Inverted valley-orbit scheme of interstitial Li: a four-valley donor model for Ge:Li

RESULT

Four equivalent valleys along the ⟨111⟩ axes each supply one 1s donor state of energy E₀, the effective-mass value. A contact potential at the Li nucleus couples every valley to itself and to each other valley with the same matrix element D. The levels are

T₂: energy E₀, three orbital states
A₁: energy E₀ + 4D, one orbital state.

For a repulsive contact, D > 0, the order is inverted: the triplet T₂ is the ground level and the singlet A₁ lies 4D above it. The T₂ states vanish at the Li nucleus, so their contact hyperfine coupling is zero. With spin, the degeneracy factor of the neutral donor, referred to E₀, is

G = 2[3 + exp(−4D/kT)].

It tends to 6 for kT ≪ 4D and to 8 for kT ≫ 4D. The thermal mean of the electron density at the nucleus, in units of its value in A₁, is

C = exp(−4D/kT) / [3 + exp(−4D/kT)].

Both formulas hold for either sign of D. For D < 0 the ground level is A₁, and G still refers to E₀.

QUESTION

The model donor has an assumed coupling D = 0.2 meV and an assumed depth E_b = E_c − E₀ = 10 meV below the band edge E_c. The donor density is N_d = 10¹⁵ cm⁻³, the density of ionised acceptors is N_a = 10¹⁴ cm⁻³, and T = 10 K. The assumed density-of-states mass m_d, which counts all four valleys, is 0.5 electron masses. How do the free-electron density n and the contact density respond when

(a) D is doubled,
(b) D changes sign,
(c) the temperature falls to 5 K,
(d) strain along [111] shifts the [111] valley by 0.4 meV down or up relative to the other three?

Each change starts from the original state. In (a) to (c), E₀, E_c, D and m_d keep their values unless the change names them. In (d), the question concerns the contact density of the ground level.

ANSWER BY REASONING

(a) A₁ moves up and T₂ stays. The neutral donor has less thermal access to A₁, so its statistical weight falls and n rises. The contact density falls, because A₁ alone carries it. Since G cannot drop below 6, the gain in n cannot exceed 13.2 percent.

(b) A₁ moves from 4D above E₀ to 4D below it. The neutral donor gains weight, so n falls. The ground level now has density at the nucleus, so C rises.

(c) Cooling empties A₁, so C falls. The smaller G by itself would raise n, but the loss of thermal ionisation outweighs it when E_b > 4D, as proved below. Hence n falls.

(d) Lowering one valley draws the ground state towards that valley. The cancellation of the four valley amplitudes at the nucleus becomes incomplete, and a contact density appears. Raising the valley leaves a ground doublet made from the other three valleys, whose amplitudes still cancel. The response therefore depends on the sign of the shift.

ANSWER BY CALCULATION

For non-degenerate electrons the balance is

n(n + N_a)/(N_d − N_a − n) = K, K = (N_c/G) exp(−E_b/kT),
N_c = 2[m_d kT/(2πħ²)]^(3/2).

Its positive root is

n = 2(N_d − N_a)K / {N_a + K + √[(N_a + K)² + 4(N_d − N_a)K]}.

Case | G | C | n in cm⁻³
Original | 6.79 | 0.116 | 6.48 × 10¹¹
(a) D doubled | 6.31 | 0.0495 | 6.97 × 10¹¹
(b) D reversed | 11.1 | 0.458 | 3.99 × 10¹¹
(c) T = 5 K | 6.31 | 0.0495 | 2.27 × 10⁶

In (a), n rises by 7.52 percent; in (b), it falls by 38.4 percent. In (c), it falls to 3.50 × 10⁻⁶ of its original value. Cases (a) and (c) have the same G and C, because both changes double D/kT. Their opposite effects on n come from the temperature dependence of N_c exp(−E_b/kT). In the original state n/N_c = 1.20 × 10⁻⁵, consistent with non-degenerate statistics.

The contact density C of the original donor, with D = 0.2 meV, is compared with that for doubled and for reversed D as the temperature varies, without strain. For D > 0 it rises from near zero on warming, and doubling D moves this rise to higher temperature; for D < 0 it falls from near 1. All three curves approach 1/4, the value for equal occupation of the four orbitals.

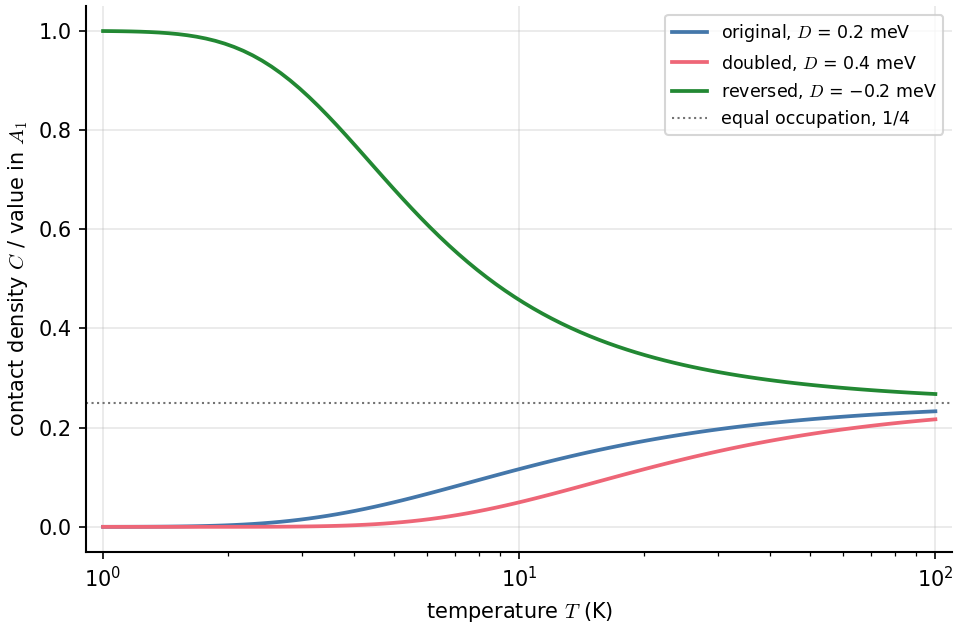

For (d), let the [111] valley move by −S. The two levels that respond are

E± = E₀ + 2D − S/2 ± R, R = √(4D² + DS + S²/4),

and a doublet stays at E₀. For S = 0.4 meV the ground level E₋ lies 0.329 meV below E₀. Its contact density, in units of that of the unstrained A₁ state, is

q = 1/2 − (8D + S)/(8R) = 0.0275.

For the opposite shift the doublet is lowest and the value is zero.

PROOF

1. Matrix. The operations of the tetrahedral group about the Li site R_Li permute the four valleys. Their states ψᵢ therefore have equal modulus at R_Li, taken as nonzero, and their phases can be chosen so that ψᵢ(R_Li) = f for all i. The ψᵢ are taken as orthonormal, and mixing with other states is left out. A contact potential Wδ(r − R_Li) then gives

⟨ψᵢ|Wδ|ψⱼ⟩ = W|f|² = D

for every pair, including i = j. Thus H = E₀·1 + D·J, where every element of the 4 × 4 matrix J is 1.

2. Levels. J multiplies (1, 1, 1, 1) by 4 and annihilates every vector whose components sum to zero. The eigenvalues of H are therefore E₀ + 4D once and E₀ three times. A group operation leaves R_Li fixed and so preserves the common value f; it permutes the ψᵢ without extra phases. The uniform sum is invariant and forms A₁, while the remaining three combinations form T₂.

3. Contact density. A state with coefficients cᵢ has the value fΣcᵢ at the nucleus. This is zero for T₂. For A₁ it is 2f, so the density is 4|f|². Weighting the four levels with Boltzmann factors gives C.

4. Statistics. The donor holds at most one electron, in one of these four orbitals with either spin. With chemical potential μ, the ratio of neutral to ionised donors is

N⁰/N⁺ = G exp[(μ − E₀)/kT].

Charge neutrality gives N⁺ = n + N_a and N⁰ = N_d − N_a − n. Inserting n = N_c exp[(μ − E_c)/kT] gives the balance for K. Its left side increases with n for 0 < n < N_d − N_a, so n and K change in the same direction. Also n/K = (N_d − N_a − n)/(n + N_a) decreases as n grows, so a rise in K gives a smaller relative rise in n. This proves the bound in (a).

5. Cooling. Differentiating ln K gives

d ln K/dT = 3/(2T) + (E_b − 4DC)/(kT²).

For D > 0, C < 1. If E_b > 4D, the derivative is positive and cooling lowers n.

6. Strain. The shift is taken to leave the valley functions unchanged. Combinations of the three unshifted valleys with zero sum form the doublet at E₀. In the basis of the shifted valley and the normalised sum of the other three, H − E₀ is

first row: D − S, √3 D
second row: √3 D, 3D.

Its eigenvalues are E± − E₀. Their product is −3DS and their sum is 4D − S. For D > 0 and S > 0 one eigenvalue is negative, so a singlet is lowest. For S < 0 both are positive, so the doublet is lowest.

The Hellmann–Feynman theorem gives dE₋/dD = |Σcᵢ|². Division by 4, the value for A₁, yields q. For 0 < S ≪ D it becomes q ≈ 3S²/(256D²): the contact density starts quadratically in the shift. For S ≫ D it tends to 1/4, the value of a single valley.